# Supersymmetry in the plane: a matrix Hamiltonian and its two scalar partners

## 1. Premises and notation

I consider a spinless particle of mass $\mu$ in the whole plane. I measure lengths in a unit $a$ and energies in $E_*=\hbar^2/(2\mu a^2)$, so that the Hamiltonian is $H=-\Delta+V$ with a real potential $V$. Indices take the values 1 and 2, repeated indices are summed, and $\epsilon_{ij}$ is antisymmetric with $\epsilon_{12}=1$. The scalar product is antilinear in its first argument and includes a sum over components for two-component fields.

I use three premises.

1. $H$ has a positive, square-integrable eigenfunction $\psi_0=e^{-\chi}$ with eigenvalue $\mathcal E_0$. I leave it unnormalised.
2. The real function $\chi$ is continuous, is smooth except at finitely many points, and has a bounded gradient. I write $\chi_i=\partial_i\chi$ and $\chi_{ij}=\partial_i\partial_j\chi$.
3. Each Hamiltonian is the self-adjoint operator defined by its quadratic form on the Sobolev space $W$ of square-integrable functions with square-integrable gradient. The differential expressions hold where $\chi$ is smooth, and the form fixes the behaviour at the remaining points.

From these I will build a $2\times2$ matrix Hamiltonian $H_1$ and a second scalar Hamiltonian $H_2$, and prove that the positive spectrum of $H_1$ is the union of those of $H_0=H-\mathcal E_0$ and $H_2$.

## 2. Factorising the scalar Hamiltonian

Differentiating $\psi_0$ twice gives $\Delta\psi_0=[(\nabla\chi)^2-\Delta\chi]\psi_0$. The eigenvalue equation therefore says that $V-\mathcal E_0=(\nabla\chi)^2-\Delta\chi$. I introduce one first-order operator for each direction, together with its adjoint:

$$q_i=\partial_i+\chi_i=e^{-\chi}\,\partial_i\,e^{\chi},\qquad q_i^\dagger=-\partial_i+\chi_i=-e^{\chi}\,\partial_i\,e^{-\chi}. \tag{1}$$

In $q_i^\dagger q_i f$ the two terms containing $\chi_i\partial_i f$ cancel, and the derivative acting on $\chi_i$ leaves $-f\Delta\chi$. Hence

$$H_0=q_i^\dagger q_i=-\Delta+(\nabla\chi)^2-\Delta\chi. \tag{2}$$

The form of $H_0$ is $\sum_i\|q_if\|^2\ge0$, and $q_i\psi_0=0$. So $\psi_0$ is a ground state, and the eigenvalues of $H_0$ are excitation energies.

The $q_i$ are similarity transforms of commuting derivatives, so they commute with each other, as do the $q_i^\dagger$. The mixed commutator has two equal contributions, $[\partial_i,\chi_j]=\chi_{ij}$ and $[\chi_i,-\partial_j]=\chi_{ij}$. Thus

$$[q_i,q_j]=0,\qquad [q_i^\dagger,q_j^\dagger]=0,\qquad [q_i,q_j^\dagger]=2\chi_{ij}. \tag{3}$$

## 3. Constructing the partners

I collect the $q_i$ into a map $Q$ from scalar functions to two-component fields:

$$(Qf)_i=q_if,\qquad Q^\dagger\Psi=q_i^\dagger\Psi_i,\qquad H_0=Q^\dagger Q.$$

Reversing the factors gives the matrix $(QQ^\dagger)_{ij}=q_iq_j^\dagger$. Its second-derivative part is $-\partial_i\partial_j$, whereas a Schrödinger operator needs $-\delta_{ij}\Delta$. To supply the difference I define a second map from scalars to fields:

$$(Pg)_i=\epsilon_{ik}\,q_k^\dagger g,\qquad P^\dagger\Psi=\epsilon_{jl}\,q_l\Psi_j=q_2\Psi_1-q_1\Psi_2. \tag{4}$$

The identity $\epsilon_{ik}\epsilon_{jl}=\delta_{ij}\delta_{kl}-\delta_{il}\delta_{kj}$ gives

$$(PP^\dagger)_{ij}=\epsilon_{ik}\epsilon_{jl}\,q_k^\dagger q_l=\delta_{ij}H_0-q_j^\dagger q_i.$$

When I add $q_iq_j^\dagger$, the last term completes the mixed commutator of (3). The matrix partner $H_1=QQ^\dagger+PP^\dagger$ is therefore

$$(H_1)_{ij}=\delta_{ij}H_0+2\chi_{ij}. \tag{5}$$

Written out with (2), it is a Schrödinger operator with a real symmetric matrix potential:

$$H_1=-\Delta+(\nabla\chi)^2+\begin{pmatrix}\chi_{11}-\chi_{22}&2\chi_{12}\\2\chi_{12}&\chi_{22}-\chi_{11}\end{pmatrix}. \tag{6}$$

Reversing the factors in $PP^\dagger$ gives a scalar operator again. With $\epsilon_{ik}\epsilon_{il}=\delta_{kl}$ and the trace of the mixed commutator,

$$H_2=P^\dagger P=q_kq_k^\dagger=H_0+2\Delta\chi=-\Delta+(\nabla\chi)^2+\Delta\chi. \tag{7}$$

By premise 2, $Q$ and $P$ differ from the gradient and the rotated gradient by bounded multiplications, so both are closed operators on $W$. The forms of the two partners are

$$\langle g,H_2g\rangle=\|Pg\|^2,\qquad \langle\Psi,H_1\Psi\rangle=\|Q^\dagger\Psi\|^2+\|P^\dagger\Psi\|^2, \tag{8}$$

and both are non-negative. For square-integrable $\Psi$ the second form is finite when the divergence and the curl of $\Psi$ are square-integrable. By Fourier transformation their squared norms add up to $\sum_{ij}\|\partial_i\Psi_j\|^2$, so the form domain consists of the fields with both components in $W$, as premise 3 requires.

## 4. Orthogonality and intertwining

I next show that the ranges of $Q$ and $P$ are orthogonal. For $f$ and $g$ in $W$ with compact support, I put $F=e^{\chi}f$ and $G=e^{-\chi}g$. The exponentials in (1) cancel in the scalar product, leaving

$$\langle Qf,Pg\rangle=-\int\epsilon_{ik}\,(\partial_iF^*)(\partial_kG)\,d^2x=0.$$

For smooth $F$ and $G$ the integral vanishes after one integration by parts, because $\epsilon_{ik}\partial_i\partial_k=0$. It then vanishes for all $f$ and $g$ in $W$, since smooth functions of compact support are dense there. No second derivative of $\chi$ enters this argument, so it covers the singular points too. In operator form,

$$P^\dagger Q=0,\qquad Q^\dagger P=0. \tag{9}$$

Multiplying $H_1=QQ^\dagger+PP^\dagger$ by $Q$ or by $P$ removes one of its two terms. I obtain the intertwining relations and their adjoints:

$$H_1Q=QH_0,\qquad H_1P=PH_2,\qquad Q^\dagger H_1=H_0Q^\dagger,\qquad P^\dagger H_1=H_2P^\dagger. \tag{10}$$

These relations form a supersymmetry algebra. On triples $(f,\Psi,g)$ I define the supercharge $\mathcal Q(f,\Psi,g)=(0,Qf,P^\dagger\Psi)$, whose adjoint is $\mathcal Q^\dagger(f,\Psi,g)=(Q^\dagger\Psi,Pg,0)$. Equation (9) gives $\mathcal Q^2=0$, and the definitions of the three Hamiltonians give

$$\mathcal Q\mathcal Q^\dagger+\mathcal Q^\dagger\mathcal Q=\operatorname{diag}(H_0,H_1,H_2).$$

Equations (10) state that this block operator commutes with $\mathcal Q$ and $\mathcal Q^\dagger$.

## 5. States of zero energy

**For $H_0$.** A zero mode obeys $Qf=0$, which by (1) means that $e^{\chi}f$ is constant. The kernel is spanned by $\psi_0$.

**For $H_2$.** A zero mode obeys $Pg=0$, so $g$ is a multiple of $e^{\chi}$. On a disc $D$ of area $|D|$ the Cauchy–Schwarz inequality gives

$$|D|^2\le\int_De^{-2\chi}\,d^2x\int_De^{2\chi}\,d^2x.$$

The first factor stays bounded as the disc grows, by premise 1, so the second diverges. Hence $H_2$ has no normalisable zero mode.

**For $H_1$.** By (8), a zero mode obeys both $P^\dagger\Psi=0$ and $Q^\dagger\Psi=0$. The operators are real, so I may take $\Psi$ real. The first condition says that $e^{\chi}\Psi$ has no curl. The plane is simply connected, so Poincaré's lemma gives $\Psi=e^{-\chi}\nabla F$ for some real function $F$. The second condition says that $\langle Qf,\Psi\rangle=0$ for every $f$ in $W$.

I choose $f=e^{-\chi}\eta_LF_M$. Here $F_M$ is $F$ clipped to the interval $[-M,M]$, and $\eta_L$ equals 1 inside the radius $L$ and falls linearly to 0 at the radius $2L$. Then $Qf=e^{-\chi}(\eta_L\nabla F_M+F_M\nabla\eta_L)$, and the condition becomes

$$\int_{|F|<M}\eta_L\,|\Psi|^2\,d^2x=-\int F_M\,e^{-\chi}\,\nabla\eta_L\cdot\Psi\,d^2x\le\frac ML\,\|\psi_0\|\,\|\Psi\|.$$

Letting $L\to\infty$ shows that $\Psi$ vanishes wherever $|F|<M$. Since $M$ is arbitrary, $\Psi=0$, and $H_1$ has no zero mode either.

## 6. The spectrum of the matrix partner

Let $\mathcal L_Q$ and $\mathcal L_P$ be the closures of the ranges of $Q$ and $P$. They are orthogonal by (9). A field orthogonal to both is annihilated by $Q^\dagger$ and $P^\dagger$, and I have just shown that such a field vanishes. The space of square-integrable fields is therefore $\mathcal L_Q\oplus\mathcal L_P$.

On $\mathcal L_Q$ the operator $P^\dagger$ vanishes, and on $\mathcal L_P$ the operator $Q^\dagger$ vanishes. The form (8) thus splits without a cross term: $H_1$ acts as $QQ^\dagger$ on the first subspace and as $PP^\dagger$ on the second.

I now use the polar decomposition theorem. A closed, densely defined operator $A$ can be written as $A=U(A^\dagger A)^{1/2}$, where $U$ maps the orthogonal complement of the kernel of $A$ unitarily onto the closure of its range, and $AA^\dagger=U(A^\dagger A)U^\dagger$. For $A=Q$ the kernel is spanned by $\psi_0$, and for $A=P$ it is trivial. This gives the unitary equivalence

$$H_1\;\cong\;H_0\big|_{\psi_0^\perp}\oplus H_2. \tag{11}$$

**The positive spectrum of $H_1$ is the union of the positive spectra of $H_0$ and $H_2$, and multiplicities add.** As (11) is a unitary equivalence, it includes the continuous spectrum.

The eigenfunctions follow from (10). If $H_0\psi=E\psi$ or $H_2g=Eg$ with $E>0$, then

$$\Psi=E^{-1/2}\,Q\psi\qquad\text{or}\qquad\Psi=E^{-1/2}\,Pg \tag{12}$$

satisfies $H_1\Psi=E\Psi$. The maps preserve norms, because $\|Q\psi\|^2=\langle\psi,H_0\psi\rangle=E\|\psi\|^2$ and likewise $\|Pg\|^2=E\|g\|^2$.

Conversely, given an eigenfunction $\Psi$ of $H_1$, I set $\psi=E^{-1/2}Q^\dagger\Psi$ and $g=E^{-1/2}P^\dagger\Psi$. By (10) they solve the two scalar equations at the same energy. By (8) their squared norms add up to $\|\Psi\|^2$, so at least one of them is non-zero. Finally $E^{-1/2}(Q\psi+Pg)=H_1\Psi/E=\Psi$, so every eigenfunction of $H_1$ is a sum of the two kinds in (12).

## 7. The Coulomb problem in the plane

I take an electron and a hole confined to a plane, with isotropic parabolic bands and reduced mass $\mu$, and I omit spin and valley labels. They attract each other with the potential $-e^2/(4\pi\varepsilon_0\varepsilon_{\rm r}\rho)$, where $\rho$ is their distance and $\varepsilon_{\rm r}$ is a constant. I choose

$$a=\frac{4\pi\varepsilon_0\varepsilon_{\rm r}\hbar^2}{\mu e^2},\qquad E_*=\frac{\hbar^2}{2\mu a^2}. \tag{13}$$

In polar coordinates $r=\rho/a$ and $\theta$, the relative motion has $H=-\Delta-2/r$.

### The three Hamiltonians

For $\chi=2r$ I find $(\nabla\chi)^2=4$ and $\Delta\chi=2/r$. There is no delta function at the origin, since the flux of $\nabla\chi$ through a small circle vanishes with its radius. Thus $\psi_0=e^{-2r}$ is an eigenfunction with $\mathcal E_0=-4$, and premises 1 and 2 hold. The second derivatives are $\chi_{ij}=(2/r)(\delta_{ij}-x_ix_j/r^2)$, so (2), (6) and (7) become

$$H_0=-\Delta+4-\frac2r,\qquad H_2=-\Delta+4+\frac2r,$$

$$H_1=-\Delta+4-\frac2r\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}. \tag{14}$$

The matrix in (14) has eigenvalue $+1$ on the radial unit vector $\mathbf e_r$ and $-1$ on the azimuthal unit vector $\mathbf e_\theta$. The potential therefore attracts the radial component of a field and repels the azimuthal one.

### The scalar spectra

In $H_0$ I put $\psi=R(r)e^{im\theta}$ with integer $m$, and $E=4-\kappa^2$ with $\kappa>0$:

$$-R''-\frac{R'}r+\frac{m^2}{r^2}R-\frac2rR=-\kappa^2R.$$

The substitution $R=r^{|m|}e^{-\kappa r}w(z)$ with $z=2\kappa r$ turns this into Kummer's equation,

$$zw''+(2|m|+1-z)\,w'-\left(|m|+\tfrac12-\frac1\kappa\right)w=0.$$

The solution that is singular at the origin gives $R\sim r^{-|m|}$, or $\ln r$ for $m=0$, and does not lie in $W$. The regular solution grows like $e^z$ times a power unless its series terminates. Termination requires $1/\kappa=n+\tfrac12$ with an integer $n\ge|m|$, and $w$ is then a Laguerre polynomial:

$$\kappa_n=\frac2{2n+1},\qquad E_n=4-\frac4{(2n+1)^2},\qquad R_{nm}=r^{|m|}e^{-\kappa_nr}L_{n-|m|}^{2|m|}(2\kappa_nr). \tag{15}$$

Level $n$ contains the $2n+1$ states $m=-n,\dots,n$.

The potential of $H_2$ exceeds 4 everywhere, so $H_2$ has no spectrum below 4. The function $1/r$ tends to zero at infinity and is locally in $L^p$ for $1<p<2$, which makes it form-compact relative to $-\Delta$ in the plane. By Weyl's theorem both scalar operators have the essential spectrum $[4,\infty)$.

Now (11) gives the spectrum of the matrix problem (14). Below the threshold 4 it consists of the levels $E_n$ with $n\ge1$, each with multiplicity $2n+1$. The continuum begins at 4 and receives contributions from both scalar partners.

The attractive potential $4-2/r$ of $H_0$ and the repulsive potential $4+2/r$ of $H_2$ approach the common threshold from opposite sides, as the figure shows on a logarithmic scale of $r$. The same two curves are the eigenvalues of the matrix potential in (14), along $\mathbf e_r$ and $\mathbf e_\theta$. Although its lower branch is the full Coulomb well, $H_1$ has no level at $E_0=0$, and all its bound states lie in the narrow interval from $E_1$ to the threshold.

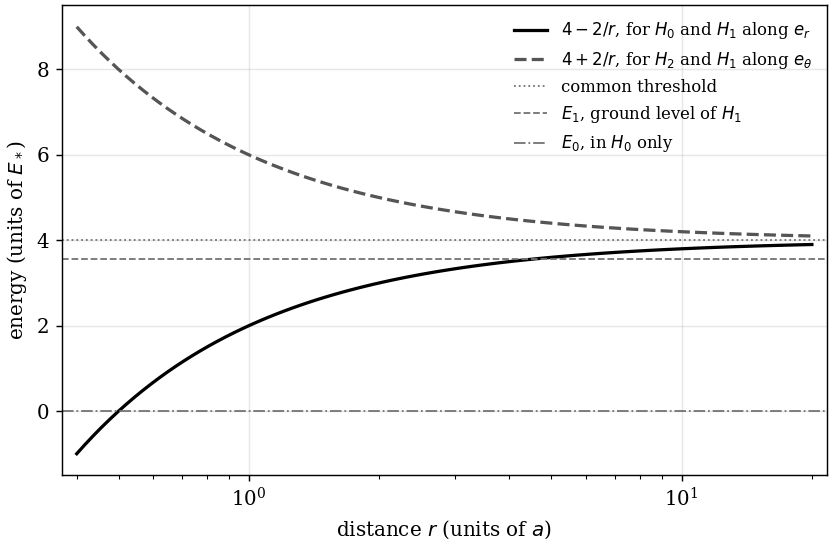

### The coupled radial equations

I write $\Psi=e^{im\theta}[u(r)\,\mathbf e_r+iv(r)\,\mathbf e_\theta]$ and use $\partial_\theta\mathbf e_r=\mathbf e_\theta$ and $\partial_\theta\mathbf e_\theta=-\mathbf e_r$. With $T=-d^2/dr^2-r^{-1}d/dr$, the equation $H_1\Psi=E\Psi$ becomes

$$\begin{aligned}\left(T+\frac{m^2+1}{r^2}+4-\frac2r\right)u-\frac{2m}{r^2}\,v&=Eu,\\ \left(T+\frac{m^2+1}{r^2}+4+\frac2r\right)v-\frac{2m}{r^2}\,u&=Ev.\end{aligned} \tag{16}$$

Let $Re^{im\theta}$ and $Se^{im\theta}$ solve the equations of $H_0$ and $H_2$ at the energy $E$. Applying $Q$ to the first and $iP$ to the second gives two solutions of this coupled system:

$$(u,v)=\left(R'+2R,\ \frac{mR}r\right),\qquad (u,v)=\left(\frac{mS}r,\ S'-2S\right). \tag{17}$$

The first, with $R=R_{nm}$ and $n\ge1$, supplies all states below the threshold.

The lowest level of $H_1$ is $E_1=32/9$. With $x=x_1$ and $y=x_2$, a real basis of that level of $H_0$ is $(1-\tfrac43r)e^{-2r/3}$, $xe^{-2r/3}$ and $ye^{-2r/3}$. Applying $Q=\nabla+2\mathbf e_r$ gives

$$\Psi_s=-\tfrac{16}9\,r\,e^{-2r/3}\,\mathbf e_r,\qquad \Psi_x=e^{-2r/3}\left(\mathbf e_x+\tfrac43x\,\mathbf e_r\right),\qquad \Psi_y=e^{-2r/3}\left(\mathbf e_y+\tfrac43y\,\mathbf e_r\right). \tag{18}$$

The matrix Hamiltonian thus has a threefold degenerate ground level.

### Oscillator strengths as overlaps

Let $\hat\psi_0$ be the normalised ground state, $\psi$ a normalised eigenfunction of $H_0$ with $E>0$, and $\Psi$ its partner from (12). In my units I define the oscillator strength for polarisation along $x$ as $f_{\rm osc}=E\,|\langle\psi,x\hat\psi_0\rangle|^2$. Since $Q(x\hat\psi_0)=\hat\psi_0\mathbf e_x$,

$$\langle\Psi,\hat\psi_0\mathbf e_x\rangle=E^{-1/2}\langle Q\psi,Q(x\hat\psi_0)\rangle=E^{1/2}\langle\psi,x\hat\psi_0\rangle.$$

Hence $f_{\rm osc}=|\langle\Psi,\hat\psi_0\mathbf e_x\rangle|^2$. The field $\hat\psi_0\mathbf e_x$ is a unit vector in $\mathcal L_Q$, so by Parseval's theorem the strengths of all transitions from the ground state, continuum included, add up to 1.

In the level (18), the overlaps of $\Psi_s$ and $\Psi_y$ with $\psi_0\mathbf e_x$ vanish on angular integration. For the remaining field I find

$$\langle\Psi_x,\psi_0\mathbf e_x\rangle=2\pi\int_0^\infty\left(1+\tfrac23r\right)e^{-8r/3}\,r\,dr=\left(\tfrac34\right)^3\pi.$$

The squared norms are $\|\psi_0\|^2=\pi/8$ and $\|\Psi_x\|^2=E_1\,\pi\int_0^\infty r^3e^{-4r/3}\,dr=27\pi/4$. Dividing the squared overlap by both gives

$$f_{\rm osc}=\tfrac12\left(\tfrac34\right)^3. \tag{19}$$

## 8. Numerical illustration: a model exciton in monolayer MoS₂

I apply the Coulomb model to the exciton of monolayer MoS₂ with an assumed reduced mass of 0.25 electron masses and an assumed dielectric constant $\varepsilon_{\rm r}$ of 5. The numbers that follow belong to this model, not to the material. Equation (13) gives a length unit $a$ of 1.06 nm and an energy unit $E_*$ of 136 meV. The common threshold of the three Hamiltonians lies $4E_*$, or 544 meV, above the exciton ground state. Equations (11) and (15) give these levels:

| $n$ | Energy $E_nE_*$ (meV) | Depth below threshold (meV) | States of $H_0$ | States of $H_1$ | States of $H_2$ |
|---|---|---|---|---|---|
| 0 | 0 | 544 | 1 | 0 | 0 |
| 1 | 484 | 60.5 | 3 | 3 | 0 |
| 2 | 522 | 21.8 | 5 | 5 | 0 |
| 3 | 533 | 11.1 | 7 | 7 | 0 |

To check the matrix levels without using the intertwining relations, I solve (16) for $m=1$ by the Rayleigh–Ritz method. The combinations $s=(u+v)/\sqrt2$ and $d=(u-v)/\sqrt2$ obey

$$(T+4)\,s-\frac2r\,d=Es,\qquad \left(T+\frac4{r^2}+4\right)d-\frac2r\,s=Ed.$$

I expand $s$ in the functions $r^je^{-r/2}$ and $d$ in $r^{j+1}e^{-r/2}$, with $j=0,\dots,7$. With the measure $r\,dr$, every matrix element reduces to integrals $\int_0^\infty r^ke^{-r}dr=k!$. The two lowest eigenvalues of the resulting $16\times16$ problem lie 60.470 meV and 21.769 meV below the threshold. They agree with the depths 60.470 meV and 21.769 meV that (15) gives for $n=1$ and $n=2$.

The ground level of the matrix partner, at 484 meV, is thus the energy of the model exciton's first internal transition, from $n=0$ to $n=1$. By (19) this transition carries the fraction 0.211 of the total oscillator strength out of the ground state.